\textbf{Student:} I have 12 polishing runs between 10 and 30 kPa, where $p$ is down-force per wafer area. I would spread them evenly over four equally spaced levels. Why would you use two?

\textbf{Lecturer:} Because of your model. Let $p_c$ be the midpoint and $h$ half the range, and set $x=(p-p_c)/h$, so $-1\le x\le 1$. The removal rate is
\begin{equation}
y=\beta_0+\beta_1x+\varepsilon ,
\end{equation}
with uncorrelated errors of mean zero and constant variance $\sigma^2$. A design puts weights $w_i\ge0$, summing to 1, on points $x_i$; with $N$ runs, $Nw_i$ of them go to $x_i$. Write $\mu=\sum_i w_ix_i$ and $s=\sum_i w_ix_i^2$. Then
\begin{equation}
M=\begin{pmatrix}1&\mu\\ \mu&s\end{pmatrix},\qquad
\operatorname{Cov}(\hat\beta)=\frac{\sigma^2}{N}M^{-1}
\end{equation}
for least squares with nonsingular $M$. D-optimal means that $\det M$ is largest.

\textbf{Student:} And four levels lose?

\textbf{Lecturer:} Follow the bounds:
\begin{equation}
\det M=s-\mu^2\le s\le 1 .
\end{equation}
The first equality needs $\mu=0$, the second needs all weight where $x^2=1$. Together they force weight $1/2$ on each of $x=\pm1$. That is 6 runs at each end.

\textbf{Student:} Put a price on my four levels.

\textbf{Lecturer:} Equal weights on $-1,-1/3,1/3,1$ give $\det M=5/9$. The slope per unit pressure is $\beta_1/h$, and in both designs $\mu=0$, so its standard error is
\begin{equation}
\mathrm{SE}=\frac{\sigma}{h\sqrt{N\det M}} .
\end{equation}
With an assumed $\sigma$ of 0.2 nm/s, two levels give 5.77 nm/(s MPa) and four give 7.75 nm/(s MPa).

\textbf{Student:} I was told the answer involves Legendre polynomials. I see none.

\textbf{Lecturer:} The general statement, for degree $m\ge1$ and the same error assumptions, is that the D-optimal design puts weight $1/(m+1)$ on each root of
\begin{equation}
(1-x^2)P_m'(x)=0 .
\end{equation}
For $m=1$, $P_1=x$ and $P_1'=1$. The roots are $\pm1$, with weight $1/2$ each: exactly our design.

\textbf{Student:} But two levels cannot reveal curvature.

\textbf{Lecturer:} Correct. At $x=\pm1$ a term $\beta_2x^2$ adds $\beta_2$ to both means, so it is indistinguishable from a shift of $\beta_0$. If you want to estimate $\beta_2$, change the model to $m=2$. Then $P_2'=3x$, and the roots are $-1,0,1$, with weight $1/3$ each. The middle level is 20 kPa.

\textbf{Student:} Prove that one too.

\textbf{Lecturer:} Let $f=(1,x,\dots,x^m)^T$, $M=\sum_i w_if(x_i)f(x_i)^T$ and $d_m(x)=f^TM^{-1}f$. The Kiefer--Wolfowitz equivalence theorem says that a design with nonsingular $M$ is D-optimal if and only if $d_m(x)\le m+1$ on the whole interval. For the two designs,
\begin{equation}
d_1=2-(1-x^2),\qquad
d_2=3-\tfrac92\,x^2(1-x^2).
\end{equation}
Both subtracted terms are nonnegative on $[-1,1]$, so both designs pass. They vanish precisely at the Legendre support points.

The plot below shows $d_1$ and $d_2$ for the two designs over the whole interval, with the bounds $m+1$ as horizontal lines. Neither curve rises above its bound, and each touches it only at its own support points: the two ends for the line, the ends and the midpoint for the parabola.

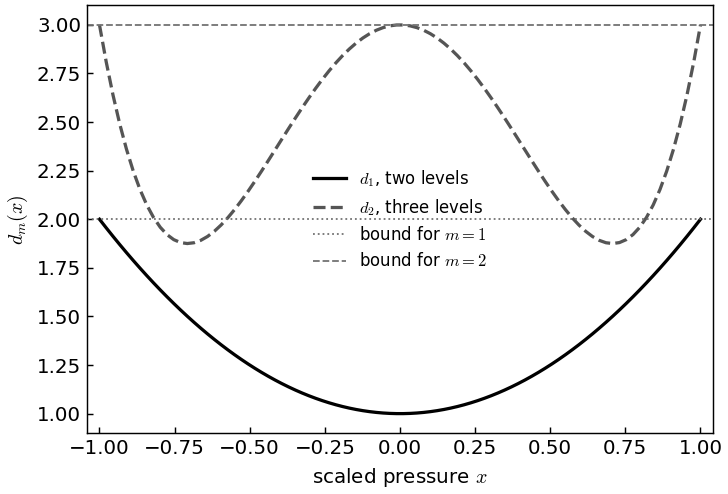

\textbf{Student:} So the line gets two levels and the parabola three.

\textbf{Lecturer:} Yes, with equal numbers of runs at each level: 6 per level for the line, 4 for the parabola.